\textbf{Student.} Suppose I take ethylene round a closed loop in its twist and pyramidalisation angles, and the ground state $S_0$ comes back with its sign reversed. I am told that $S_0$ must then touch $S_1$ somewhere inside. But I have computed nothing inside. What forces that conclusion?

\textbf{Lecturer.} Begin with the premises. The electronic Hamiltonian $H$ at clamped nuclei is a Hermitian matrix in a fixed orthonormal basis, it depends continuously on the geometry, and the state we follow is non-degenerate on the loop. Take $N$ points round the loop, with normalised eigenvectors $\chi_0,\dots,\chi_{N-1}$, put $\chi_N=\chi_0$, and form
\begin{equation}
P=\prod_{k=0}^{N-1}\langle\chi_k|\chi_{k+1}\rangle .
\label{eq:product}
\end{equation}
Each vector occurs once as a bra and once as a ket, so $P$ does not depend on the phases given to the vectors. Now add the assumption we shall examine: $H$ is real. The eigenvectors can then be chosen real, and $P$ is real. Fix their signs by following the state continuously, and place the points so closely that neighbouring vectors of this continuous family have positive overlap. The closing factor then carries the sign with which the state returns, so $P<0$ means sign reversal.

\textbf{Student.} That is still a statement about the loop, with nothing in it about the interior.

\textbf{Lecturer.} Take any compact oriented surface spanning the loop and tile it with cells, adding points to the loop as needed. Each cell has its own product. An inner edge is traversed once in each direction and supplies the factor $|\langle\chi_j|\chi_k\rangle|^2$. Provided no overlap vanishes, these factors are positive, and
\begin{equation}
\arg P=\sum_{\text{cells}}\arg P_{\text{cell}}\pmod{2\pi}.
\label{eq:cells}
\end{equation}
Suppose the state is non-degenerate on the whole surface. Its projector is then uniformly continuous there. For a small triangle, $P_{\text{cell}}$ is the trace of a product of three nearly equal projectors, so a fine enough tiling brings every $P_{\text{cell}}$ close to $1$. A real number close to $1$ has argument zero, and hence $P>0$. A reversed sign therefore requires a degeneracy of that state on every such surface. This is the converse theorem.

Equation~\eqref{eq:cells} with two cells gives the search by bisection. Cut the loop along a finely sampled path that avoids degeneracies. If $P<0$, one half has a negative product and the other a positive one. Keep the negative half and repeat, so that the cells shrink to a point. That point is a degeneracy, because small enough cells round a non-degenerate point have positive products.

\textbf{Student.} Equation~\eqref{eq:cells} holds for complex vectors too. Where did you need reality?

\textbf{Lecturer.} In the step from ``close to $1$'' to ``argument zero''. A complex number close to $1$ can have a small non-zero argument. As the cells shrink their number grows, so the sum of their small arguments need not vanish. Reality restricts each term to $0$ or $\pi$, and that restriction lets a sign on the boundary force a degeneracy inside.

\textbf{Student.} Then show me how much is lost without it, in the twisted and pyramidalised region.

\textbf{Lecturer.} We use a two-state model of that region. Let $x$ be the pyramidalisation angle and $y$ the twist angle, both in radians and measured from an assumed $S_0/S_1$ crossing, with the other coordinates frozen. Take two fixed real singlet states $|1\rangle$ and $|2\rangle$. In the model, pyramidalisation changes their energy difference and twisting couples them, both linearly, with assumed positive slopes $g$ and $h$. A multiple of the unit matrix does not affect the eigenvectors and is omitted. With the standard Pauli matrices,
\begin{equation}
H_0=gx\,\sigma_z+hy\,\sigma_x,\qquad gx+ihy=\rho\,e^{i\phi},\quad \rho\ge 0 .
\label{eq:model}
\end{equation}
The eigenvectors with energies $-\rho$ and $+\rho$ are, in that order,
\begin{equation}
a=\begin{pmatrix}-\sin(\phi/2)\\ \cos(\phi/2)\end{pmatrix},\qquad
b=\begin{pmatrix}\cos(\phi/2)\\ \sin(\phi/2)\end{pmatrix}.
\label{eq:real}
\end{equation}
One anticlockwise circuit of the origin adds $2\pi$ to $\phi$ and reverses both. Call a conical point simple if the Hamiltonian of the two touching states takes the form \eqref{eq:model} to first order after a linear change of coordinates. Each such point reverses a state whether its partner lies above or below it. By \eqref{eq:cells}, a surface with $n$ simple conical points of the state, and no other degeneracy of it, gives $P$ the sign $(-1)^n$.

\textbf{Student.} So far everything is real. What could make the Hamiltonian of two singlets complex?

\textbf{Lecturer.} A uniform magnetic field $B$. Hold the orientation of the molecule fixed, leave out spin--orbit coupling, and keep the Hamiltonian to first order in $B$. The added term is $\mu_{\mathrm B}B(\hat L_B+2\hat S_B)/\hbar$, where $\mu_{\mathrm B}$ is the Bohr magneton and $\hat L_B$ and $\hat S_B$ are the orbital and spin angular momenta along the field. The spin part vanishes on singlets. The orbital part is imaginary and Hermitian, so in a real basis its diagonal elements vanish and $\langle1|\hat L_B|2\rangle=-i\hbar\ell$ with $\ell$ real. We assume that $\ell$ is positive and independent of the geometry. Then
\begin{equation}
H=H_0+\Delta\,\sigma_y,\qquad \Delta=\mu_{\mathrm B}B\ell,
\label{eq:field}
\end{equation}
and the energies are $\pm E$, with $E=\sqrt{\rho^2+\Delta^2}$. We take $\Delta>0$.

\textbf{Student.} Now the gap is at least $2\Delta$ throughout the plane. The degeneracy has gone, however weak the field. So either $P$ jumps from negative to positive, or your theorem is false.

\textbf{Lecturer.} There is a third possibility: $P$ leaves the real axis continuously, and the theorem loses its premise. From \eqref{eq:real}, $\sigma_y a=-ib$ and $\sigma_y b=ia$. The lower state is therefore
\begin{equation}
\chi=\cos\eta\;a+i\sin\eta\;b,\qquad \cos2\eta=\frac{\rho}{E},\quad \sin2\eta=\frac{\Delta}{E},
\label{eq:state}
\end{equation}
with $0<\eta<\pi/4$ away from the origin. To check it, apply $H$: the coefficient of $a$ becomes $-(\rho\cos\eta+\Delta\sin\eta)=-E\cos\eta$, and that of $ib$ becomes $\rho\sin\eta-\Delta\cos\eta=-E\sin\eta$.

Let the loop be a polygon whose straight edges miss the origin. Follow $\phi$ continuously along it and put $\alpha_k=(\phi_{k+1}-\phi_k)/2$. Each edge subtends less than $\pi$, so $|\alpha_k|<\pi/2$. The real vectors have the overlaps
\begin{equation}
\begin{aligned}
\langle a_k|a_{k+1}\rangle&=\langle b_k|b_{k+1}\rangle=\cos\alpha_k,\\
\langle a_k|b_{k+1}\rangle&=-\langle b_k|a_{k+1}\rangle=\sin\alpha_k,
\end{aligned}
\end{equation}
and inserting them gives
\begin{equation}
\langle\chi_k|\chi_{k+1}\rangle=\cos\alpha_k\cos(\eta_{k+1}-\eta_k)+i\sin\alpha_k\sin(\eta_k+\eta_{k+1}).
\label{eq:overlap}
\end{equation}
The real part is positive. If the polygon winds $w$ times anticlockwise round the origin, the vector \eqref{eq:state} returns multiplied by $(-1)^w$, and closing the product with the original $\chi_0$ supplies that factor. Thus
\begin{equation}
\begin{aligned}
P&=(-1)^w|P|\,e^{i\delta},\\
\delta&=\sum_k\arctan\!\left[\tan\alpha_k\,\frac{\sin(\eta_k+\eta_{k+1})}{\cos(\eta_{k+1}-\eta_k)}\right].
\end{aligned}
\label{eq:delta}
\end{equation}
For a fixed polygon and a weak field, $\eta_k=\Delta/(2\rho_k)+O(\Delta^3)$. The first correction is
\begin{equation}
\delta=\frac{\Delta}{2}\sum_k\tan\alpha_k\left(\frac1{\rho_k}+\frac1{\rho_{k+1}}\right)+O(\Delta^3).
\label{eq:first}
\end{equation}
There is no second-order term, because \eqref{eq:delta} is odd in $\Delta$. With the convention $\gamma=-\arg P$, the geometric phase for $w=1$ is $\pi-\delta$ modulo $2\pi$.

\textbf{Student.} That sum is full of step angles. It looks like a discretisation error, which more points would remove.

\textbf{Lecturer.} Evaluate one term. In the plane of $gx$ and $hy$, let the line of the edge pass at distance $p>0$ from the origin, and let $\psi$ be the polar angle measured from the foot of the perpendicular. Then $1/\rho=\cos\psi/p$, and
\begin{equation}
\tan\alpha_k\,\frac{\cos\psi_k+\cos\psi_{k+1}}{p}
=\frac{\sin\psi_{k+1}-\sin\psi_k}{p}
=\int_{\text{edge}}\frac{d\phi}{\rho}.
\end{equation}
For a radial edge both the term and the integral vanish. Adding the edges gives
\begin{equation}
\delta=\frac{\Delta}{2}\oint\frac{d\phi}{\rho}+O(\Delta^3).
\label{eq:loop}
\end{equation}
Extra points on the edges leave this integral unchanged, so the correction belongs to the loop itself. Scaling the loop about the crossing, with its shape fixed, multiplies every $\rho$ by the same factor and leaves $\phi$ unchanged, so it divides the integral by that factor.

\textbf{Student.} Then the expansion breaks down as I shrink the loop in that way. Can you do a case without expanding?

\textbf{Lecturer.} Take the square with corners $(x,y)=(\pm d,\pm d)$, traversed anticlockwise. All four corners have $\rho=d\sqrt{g^2+h^2}$, so they share one $E$ and one $\eta$. Define $\beta$ by $\tan\beta=h/g$, with $0<\beta<\pi/2$. The corners lie at $\phi=\beta$, $\pi-\beta$, $\pi+\beta$ and $2\pi-\beta$, so $\alpha_k$ alternates between $\pi/2-\beta$ and $\beta$. By \eqref{eq:overlap}, two consecutive overlaps multiply to
\begin{equation}
\begin{aligned}
&(\sin\beta+i\sin2\eta\cos\beta)(\cos\beta+i\sin2\eta\sin\beta)\\
&\qquad=\sin\beta\cos\beta\cos^22\eta+i\sin2\eta
=\frac{ghd^2+i\Delta E}{E^2},
\end{aligned}
\label{eq:pair}
\end{equation}
where we used $\sin\beta\cos\beta=ghd^2/\rho^2$. Here and below, $\Delta E$ is the product of $\Delta$ and the corner value of $E$. Squaring and including the factor $-1$ for $w=1$ gives
\begin{equation}
P=-\frac{(ghd^2+i\Delta E)^2}{E^4},\qquad
\delta=2\arctan\frac{\Delta E}{ghd^2}.
\label{eq:square}
\end{equation}
The term of first order in $\Delta$ is
\begin{equation}
\delta_1=\frac{2\Delta\sqrt{g^2+h^2}}{gh\,d},
\label{eq:squarefirst}
\end{equation}
in agreement with \eqref{eq:first}. In the opposite limit, $d\to0$ at fixed field, $E\to\Delta$ and $P\to+1$, as required round a non-degenerate point.

\textbf{Student.} I still have no idea whether this matters. How large is it?

\textbf{Lecturer.} Assume $g=1$~eV/rad, $h=2$~eV/rad and $\ell=0.5$. Since these values are assumed, the results belong to the model and are not data for the molecule. In a field of $10$~T we have $\Delta=0.289$~meV, and the smallest gap is $0.579$~meV. Equations \eqref{eq:square} and \eqref{eq:squarefirst} give the following values, with $\operatorname{Re}P/|P|=-\cos\delta$.

\begin{center}
\begin{tabular}{cccc}
\hline
$d$ (rad) & $\delta_1$ (rad) & $\delta$ (rad) & $\operatorname{Re}P/|P|$\\
\hline
$0.1$ & $0.00647$ & $0.00647$ & $-1.000$\\
$0.01$ & $0.0647$ & $0.0647$ & $-0.998$\\
$0.001$ & $0.647$ & $0.631$ & $-0.808$\\
$0.0001$ & $6.47$ & $2.77$ & $0.931$\\
\hline
\end{tabular}
\end{center}

On the largest square the geometric phase falls short of $\pi$ by $0.21$ per cent, and the first-order formula reproduces $\delta$ to better than one part in $10^5$. The product lies close to the negative real axis, yet the enclosed surface contains no degeneracy. On the smallest square the first-order value is more than twice the full one, and the real part of $P$ is positive.

\textbf{Student.} Then I shall ignore the imaginary part and use the sign of the real part. Where does that go wrong?

\textbf{Lecturer.} From \eqref{eq:square}, $\operatorname{Re}P=(\Delta^2E^2-g^2h^2d^4)/E^4$. With $E^2=\Delta^2+(g^2+h^2)d^2$, setting the numerator to zero gives a quadratic equation in $d^2$. Its positive root defines
\begin{equation}
d_*=\Delta\left[\frac{g^2+h^2+\sqrt{(g^2+h^2)^2+4g^2h^2}}{2g^2h^2}\right]^{1/2}.
\label{eq:critical}
\end{equation}
For $d<d_*$ your test reports that the centred square encloses nothing. This size is proportional to the field, and for our parameters it is $3.46 \times 10^{-4}$~rad, or $0.0198$ degrees. The gap at the corners of that square is $1.65$~meV. Starting from $d=0.1$~rad and halving the side of the centred square repeatedly, you lose the negative sign after $9$ halvings.

Setting $\operatorname{Re}P=0$ amounts to setting $\delta=\pi/2$, so you can read $d_*$ from the plot of $\delta$ against $d$, drawn for $B=10$~T and our assumed $g$, $h$ and $\ell$. On large squares the full result \eqref{eq:square} follows the first-order term \eqref{eq:squarefirst}, which varies as $1/d$. As the square shrinks, $\delta_1$ grows without bound, whereas $\delta$ passes through $\pi/2$ at $d_*$ and levels off towards $\pi$, where it cancels the sign reversal.

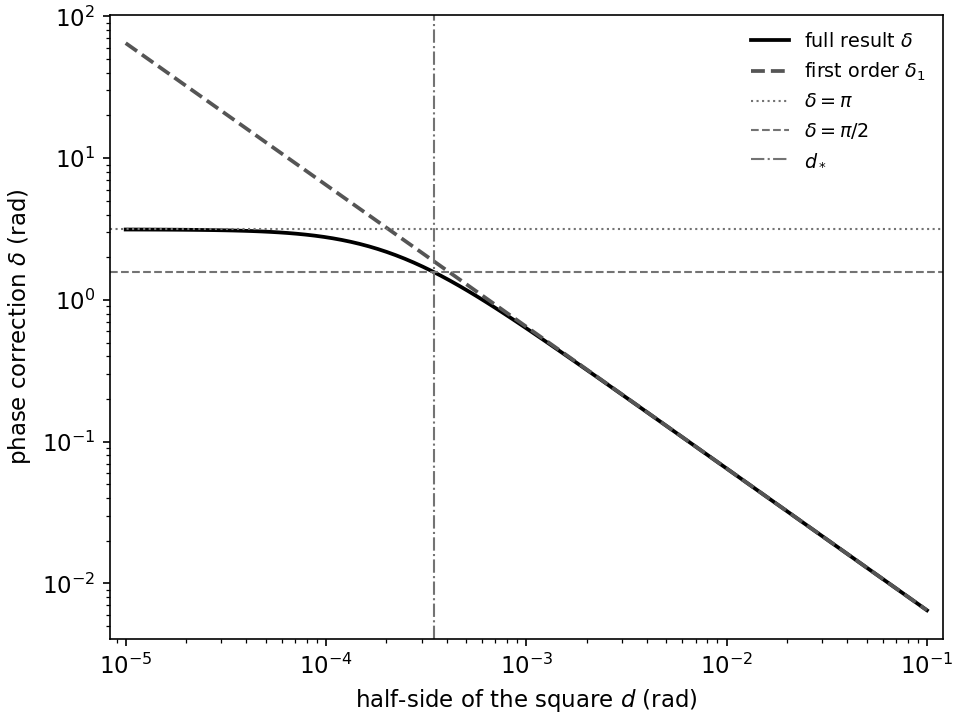

\textbf{Student.} So bisection is safe as long as I stop above $d_*$.

\textbf{Lecturer.} That does not follow, because the guarantee that one half stays negative also came from reality. Cut the square along a diagonal. Each triangle has two sides, which give the factor \eqref{eq:pair}, and the diagonal, whose overlap follows from \eqref{eq:overlap} with $\alpha=\pi/2$ and equals $i\Delta/E$. Including the closing factor $-1$, both triangles have
\begin{equation}
P_\triangle=\frac{\Delta\,(\Delta E-ighd^2)}{E^3},\qquad
\operatorname{Re}P_\triangle=\frac{\Delta^2}{E^2}>0 .
\label{eq:triangle}
\end{equation}
At zero field the diagonal overlap vanishes, which tells you that the cut has met the crossing. In the field it is non-zero, and each half carries the geometric phase $(\pi-\delta)/2$, which is less than $\pi/2$. Your rule then discards both halves, even for a square with $d>d_*$.

\textbf{Student.} What can I still conclude, then?

\textbf{Lecturer.} For a real, continuous Hamiltonian and a finely sampled loop on which the state is non-degenerate, $P<0$ proves a degeneracy on every spanning surface. In the two-state model with a constant imaginary coupling, a phase near $\pi$ is compatible with a gap everywhere, and the departure from $\pi$ is given to first order by \eqref{eq:loop}. The gap $2\sqrt{g^2x^2+h^2y^2+\Delta^2}$ has its minimum at $x=y=0$ for every field. You can therefore run the sign test and the bisection with the real states at $B=0$. The point they locate is, in the field, the minimum of an avoided crossing with gap $2\mu_{\mathrm B}B\ell$.